# How thin must a ring of electrons be?

## Exercise

Electrons confined to a line repel each other and so avoid each other. The energy this saves, beyond an average-field description, is the correlation energy. For a line that is infinitely long and infinitely thin, its second-order part $\varepsilon_2$ is $-\pi^2/360$ hartree per electron. This holds for a model in which all electrons have the same spin; ordinary electrons with both spins behave differently.

A ring that you could build or simulate misses this ideal in two ways: it has a finite length $L$, and it has a finite width $b$. The figure shows the two errors separately, each computed to second order in the repulsion. The vertical axis gives the distance from the ideal value. Panel (a) has finite length but no width, panel (b) finite width but unlimited length. In (b), the width enters by softening the repulsion at distances below about $b$.

The Fermi momentum $k_F$ measures how densely the electrons are packed. For $N$ electrons on a length $L$, in atomic units,

$$k_F=\frac{\pi N}{L}.$$

Call a ring *balanced* if its width alone would cause the same error as its finite length alone.

1. For $N=10$, $100$ and $800$, find the value of $k_Fb$ that makes the ring balanced.
2. Work out $L/b$ for each of these rings. How does it depend on $N$?
3. Estimate $L/b$ for a balanced ring of 300 electrons. How does its width compare with the average spacing between neighbours?

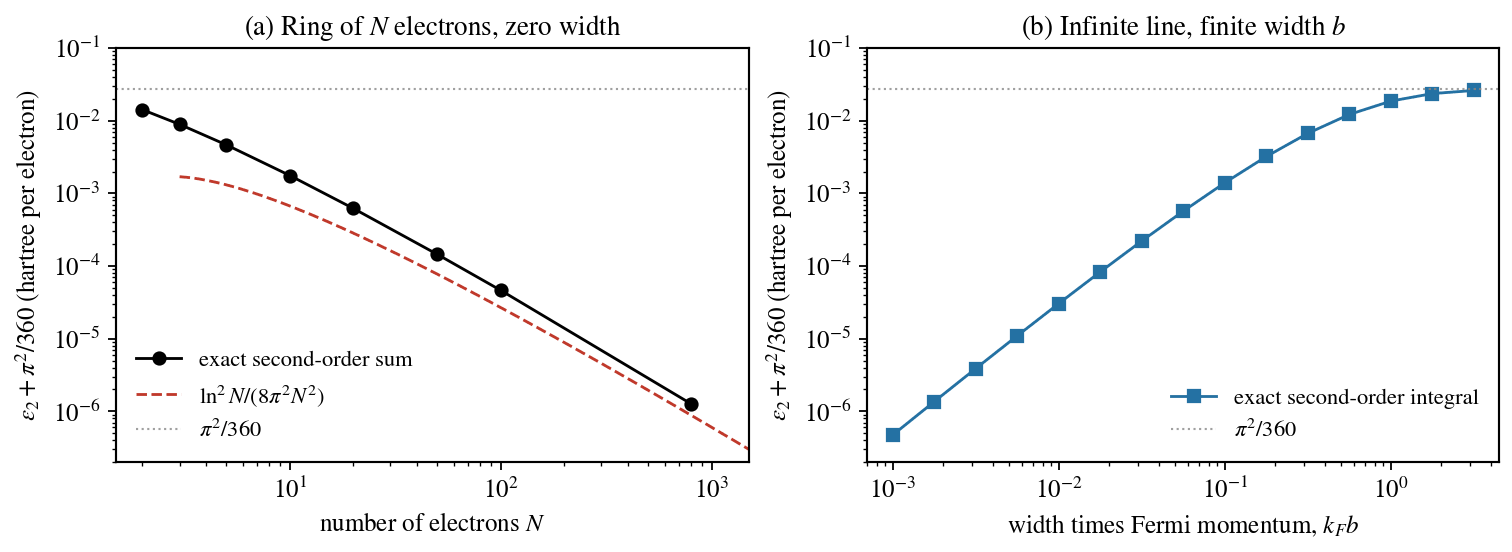

## Solution

**1. Matching the errors.** The two panels have the same vertical scale, so a ruler laid horizontally does the matching. Start at a black point in (a), go across to the blue curve in (b), then read straight down.

- From $N=10$ you land just to the right of the blue square at $10^{-1}$: $k_Fb\approx0.12$.
- From $N=100$ you land between the square at $10^{-2}$ and the next one up: $k_Fb\approx0.013$.
- From $N=800$ you land just below the second square from the left: $k_Fb\approx0.0017$.

The height of the ruler never has to be written down, because only its equality in the two panels matters.

**2. From momentum to shape.** Inserting $k_F=\pi N/L$ gives

$$k_Fb=\frac{\pi N b}{L}\quad\Rightarrow\quad\frac Lb=\frac{\pi N}{k_Fb}.$$

| $N$ | $L/b$ | $(L/b)/N^2$ |
|---|---|---|
| 10 | $31.4/0.12\approx 260$ | 2.6 |
| 100 | $314/0.013\approx 2.4\times10^4$ | 2.4 |
| 800 | $2513/0.0017\approx 1.5\times10^6$ | 2.3 |

The last column hardly changes while $N$ grows eightyfold. Over this range, therefore,

$$\frac Lb\approx2.4\,N^2.$$

The reason lies in the slopes. Towards small errors, both curves are nearly straight and about equally steep: ten times more electrons reduce the error by nearly the same factor as a ten times smaller $k_Fb$. A balanced ring thus needs $k_Fb$ roughly proportional to $1/N$, and the formula for $L/b$ supplies the second factor of $N$.

The rule is approximate. Both errors follow a square law modified by logarithms, and the logarithms are not the same in the two cases, so the factor 2.4 should drift slowly for much larger rings.

**3. The ring of 300.** No point is drawn at $N=300$, but the rule gives

$$\frac Lb\approx2.4\times300^2\approx2\times10^5.$$

The average spacing is $d=L/N$, so

$$\frac db=\frac{L/b}{N}\approx2.4\,N\approx700.$$

The width must be about one seven-hundredth of the distance between neighbours. Being thin compared with the spacing is not enough for balance: a longer ring at the same density has a smaller length error, and its width must shrink to keep up.

The three lengths form a ladder. The ring is $N$ times longer than the spacing, and the spacing is about $2.4N$ times larger than the width. On a logarithmic scale, the spacing sits close to halfway between the width of a balanced ring and its length.